# Eliminating closed channels in quantum defect theory: a sign slip and its repair

## The model and its conventions

An excited electron outside a singly charged ion moves in a Coulomb field. Each state of the ion, combined with the electron's angular momentum $l$, defines a channel $i$ with threshold energy $E_i$. Above $E_i$ the channel is open and the electron can escape; below $E_i$ it is closed and the wave function must decay. Multichannel quantum defect theory first solves the problem near the ion without imposing that decay. A short-range matrix $K$ stores the result, and the closed channels are eliminated afterwards, much as internal nodes are eliminated from a circuit matrix.

The setting is a two-channel model of the calcium $4snp\,{}^1P$ series perturbed by $3d4p$. Channel 1 is $4snp$ and channel 2 is $3dnp$, both with $l=1$. The model has these parameters:

- an assumed threshold separation $E_2-E_1$ of 1.7 eV;
- an assumed $K_{11}$ of −0.3;
- an assumed $K_{22}$ of −3;
- an assumed coupling $K_{12}=K_{21}$ of 1.

$K$ is real, symmetric and independent of energy. The numerical results belong to this model. Energies are measured from $E_1$, and the nucleus is taken as infinitely heavy. In a closed channel the effective quantum number $\nu_i>0$ is defined by

$$E=E_i-\frac{\mathrm{Ry}}{\nu_i^2},$$

where Ry is the Rydberg energy, half a hartree. Formulas for wave functions use atomic units.

Outside the ion core, each channel has a regular Coulomb function $f$ and an irregular one $g$:

$$f=A(r)\sin\phi(r),\qquad g=-A(r)\cos\phi(r),$$

with $A>0$, $\phi$ increasing and $A^2\phi'$ constant. The functions are normalised per unit energy. The minus sign in $g$ is a convention, and it has to be kept everywhere. The independent solutions are the columns of

$$\Psi=f-gK,$$

where $f$ and $g$ are diagonal matrices. In a single open channel this is $A(\sin\phi+K\cos\phi)$, so $K=\tan\delta$, with $\delta$ the phase shift relative to the Coulomb wave.

In a closed channel $A$ grows without bound, while $\phi$ tends to

$$\beta=\pi(\nu-l).$$

This choice of phase agrees with the semiclassical integral. With the centrifugal term $(l+\tfrac12)^2/r^2$, the integral of the local wave number between the turning points is $\pi(\nu-l-\tfrac12)$, and each turning point adds $\pi/4$.

## An attempt that is wrong

**This section contains an error, and its final answer is wrong.**

Let $B$ be the vector of coefficients that combines the columns of $\Psi$. Split it into an open part $B_o$ and a closed part $B_c$, and split $K$ into blocks in the same way. At large $r$ the growing parts of the closed-channel functions are taken as

$$f\to A\sin\beta,\qquad g\to +A\cos\beta. \tag{W}$$

Cancelling the growth of $\Psi B$ then requires

$$\sin\beta\,B_c-\cos\beta\,(K_{co}B_o+K_{cc}B_c)=0.$$

Since $l$ is an integer, $\tan\beta=\tan\pi\nu$. Solving for $B_c$ and inserting it in the open channels gives

$$K_{\rm phys}^{\rm wrong}=K_{oo}-K_{oc}\,[K_{cc}-\tan\pi\nu]^{-1}K_{co}.$$

With all channels closed, the same reasoning gives $\det[K-\tan\pi\nu]=0$. For the calcium model this is

$$(K_{11}-\tan\pi\nu_1)(K_{22}-\tan\pi\nu_2)=K_{12}^2 .$$

Between $\nu_1=$ 3.5 and $\nu_1=$ 7.5 the wrong levels lie at $\nu_1=$ 3.976, 4.937, 5.838, 6.552 and 7.245.

## The symptom

Test the rule on one $p$ channel with a weak extra attraction,

$$V(r)=-\frac{c}{2r^2},\qquad 0<c\ll1.$$

The radial equation gives the levels without using $K$. The extra term replaces $l(l+1)$ by $l(l+1)-c$. To first order in $c$, this lowers the effective angular momentum by $c/(2l+1)=c/3$. The hydrogenic levels therefore move to

$$\nu=n-\frac{c}{3}.$$

The attraction lowers the energy, as first-order perturbation theory requires.

Now find $K$ for the same potential. The first-order formula for an energy-normalised $f$ is $K=-\pi\int_0^\infty f^2V\,dr$. At threshold the regular $p$ function is $f=\sqrt{2r}\,J_3(\sqrt{8r})$, with $J_3$ a Bessel function. Substituting $z=\sqrt{8r}$ gives

$$\int_0^\infty\frac{f^2}{r^2}\,dr=4\int_0^\infty\frac{J_3(z)^2}{z}\,dz=\frac23,
\qquad K=\frac{\pi c}{3}.$$

The wrong condition $\tan\pi\nu=K$ then places the levels near threshold at $\nu=n+c/3$. An attractive potential would raise the energy. This contradiction exposes a wrong sign between $K$ and $\tan\pi\nu$.

## The faulty line

The faulty line is (W). The matrix $K$ was defined with $g=-A\cos\phi$. When $\phi$ reaches $\beta$, the same function must become

$$g\to -A\cos\beta .$$

Line (W) silently changes to the opposite irregular function, while $\Psi=f-gK$ still uses the original one. The convention $g=+A\cos\phi$ is also consistent if the solution is written $\Psi=f+gK$. Both changes must be made together, and $K=\tan\delta$ then stays the same.

## The mended derivation

**Step 1: find the decaying function.** The combination

$$f\cos\beta+g\sin\beta=-A\sin(\beta-\phi)$$

decays. Because $A^2\phi'$ is constant, $\beta-\phi$ is proportional to $\int_r^\infty A^{-2}dr'$. Since $A$ grows exponentially apart from a power of $r$, this integral falls as $A^{-2}$, and its product with $A$ falls as $A^{-1}$. This confirms the relative signs of the growing parts, $A\sin\beta$ for $f$ and $-A\cos\beta$ for $g$.

**Step 2: cancel the growth.** In the closed channels,

$$\sin\beta\,B_c+\cos\beta\,(K_{co}B_o+K_{cc}B_c)=0.$$

Where $\cos\beta\ne0$ and the matrix below is invertible, division by $\cos\beta$ gives

$$B_c=-[K_{cc}+\tan\pi\nu]^{-1}K_{co}B_o .$$

Here $\tan\pi\nu$ is the diagonal matrix of the closed-channel values.

**Step 3: read off the open channels.** Their part of $\Psi B$ is $fB_o-g(K_{oo}B_o+K_{oc}B_c)$. The factor multiplying $B_o$ after $-g$ is the physical matrix:

$$\boxed{K_{\rm phys}=K_{oo}-K_{oc}\,[K_{cc}+\tan\pi\nu]^{-1}K_{co}}$$

**Step 4: translate to the scattering matrix.** Define $h^\pm=-g\pm if=Ae^{\pm i\phi}$. Multiplying $\Psi$ from the right by $-2i(1-iK)^{-1}$ turns it into

$$h^--h^+\chi,\qquad \chi=(1+iK)(1-iK)^{-1}.$$

In a closed channel the growing parts of $h^\pm$ are $Ae^{\pm i\beta}$. With coefficients $C$ for these new columns, cancelling the growth requires

$$e^{-i\beta}C_c-e^{i\beta}(\chi_{co}C_o+\chi_{cc}C_c)=0.$$

Solving for $C_c$ and inserting it in the open channels gives

$$\boxed{S=\chi_{oo}-\chi_{oc}\,[\chi_{cc}-e^{-2\pi i\nu}]^{-1}\chi_{co}}$$

The two boxed results impose the same boundary condition, so $S=(1+iK_{\rm phys})(1-iK_{\rm phys})^{-1}$. This $S$ is measured relative to Coulomb waves; their own phases are not included.

**Step 5: close every channel.** There is now no $B_o$, and a nonzero $B_c$ requires

$$\boxed{\det[K+\tan\pi\nu]=0}$$

At points where a tangent diverges, the equivalent form $\det[\sin\pi\nu+\cos\pi\nu\,K]=0$ is used.

The weak-attraction test now succeeds: $\tan\pi\nu=-K=-\pi c/3$ gives $\nu=n-c/3$ to first order.

## The Lu–Fano curve

For two closed channels the determinant becomes

$$(K_{11}+\tan\pi\nu_1)(K_{22}+\tan\pi\nu_2)=K_{12}^2 .$$

This is the Lu–Fano curve. It repeats when either $\nu_1$ or $\nu_2$ changes by one, so it can be drawn in a unit square. The levels are its intersections with the energy relation

$$\frac{1}{\nu_2^2}=\frac{1}{\nu_1^2}+\frac{E_2-E_1}{\mathrm{Ry}} .$$

With $T_i=\tan\pi\nu_i$, differentiation gives the slope of the curve:

$$\frac{d\nu_1}{d\nu_2}=-\frac{K_{12}^2}{(K_{22}+T_2)^2}\,\frac{1+T_2^2}{1+T_1^2}.$$

For nonzero coupling it is negative wherever this expression is defined. The wrong equation follows from the correct one by changing the signs of both $\nu_1$ and $\nu_2$. That reflection preserves the period and the negative slope, so neither feature can reveal the slip. The weak-attraction test can.

## The size of the error in the calcium model

First switch off the coupling. On the branch $2<\nu_2<3$, which represents $3d4p$ in this model, the correct condition $\tan\pi\nu_2=-K_{22}$ puts the perturber at $\nu_2=$ 2.398. The wrong sign puts it at 2.602. This raises its energy by 0.358 eV.

Now restore the coupling. To pair the levels, eliminate channel 2 and define

$$K_{\rm eff}=K_{11}-\frac{K_{12}^2}{K_{22}+\tan\pi\nu_2}.$$

The level condition is $\tan\pi\nu_1=-K_{\rm eff}$. Follow $\arctan K_{\rm eff}$ continuously through its pole. The sum $\nu_1+\pi^{-1}\arctan K_{\rm eff}$ then rises with energy, and each integer it passes marks one level. The window from $\nu_1=$ 3.5 to 7.5 contains five levels. Replacing $K$ by $-K$ gives the wrong equation, which also has five levels there. They are paired in order of energy:

| Level | Correct $\nu_1$ | Wrong $\nu_1$ | Correct $E$ (eV) | Wrong $E$ (eV) | Error (meV) |
|---|---|---|---|---|---|
| 1 | 3.910 | 3.976 | -0.890 | -0.860 | 29.5 |
| 2 | 4.510 | 4.937 | -0.669 | -0.558 | 111 |
| 3 | 5.120 | 5.838 | -0.519 | -0.399 | 120 |
| 4 | 6.055 | 6.552 | -0.371 | -0.317 | 54.1 |
| 5 | 7.037 | 7.245 | -0.275 | -0.259 | 15.6 |

All five wrong energies are too high. The largest error in the table is 120 meV. For level 3, the error equals 0.810 of the interval between correct levels 3 and 4. The slip therefore displaces the perturber and changes the spacing of the whole group of levels around it.

Both Lu–Fano curves fall as $\nu_2$ grows, but the correct one passes through $\nu_1=\tfrac12$ (modulo 1) at $\nu_2=$ 2.398 and the wrong one only at $\nu_2=$ 2.602, the two positions of the uncoupled perturber. The curves show $\nu_1$ modulo 1 against $\nu_2$ for $K_{11}=$ −0.3, $K_{22}=$ −3 and $K_{12}=$ 1; the points on them are the five levels of the table, for a threshold separation of 1.7 eV.

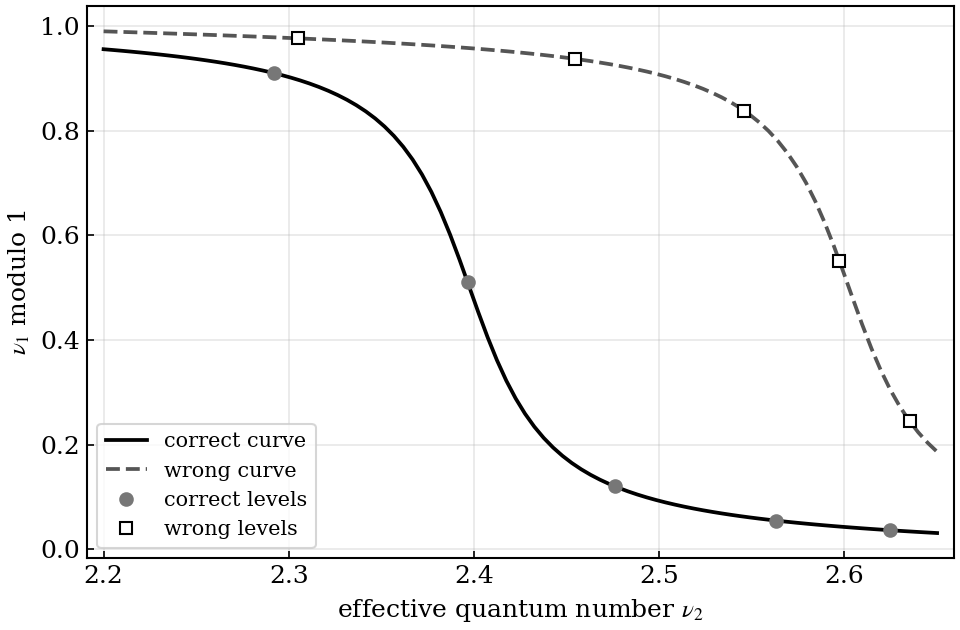

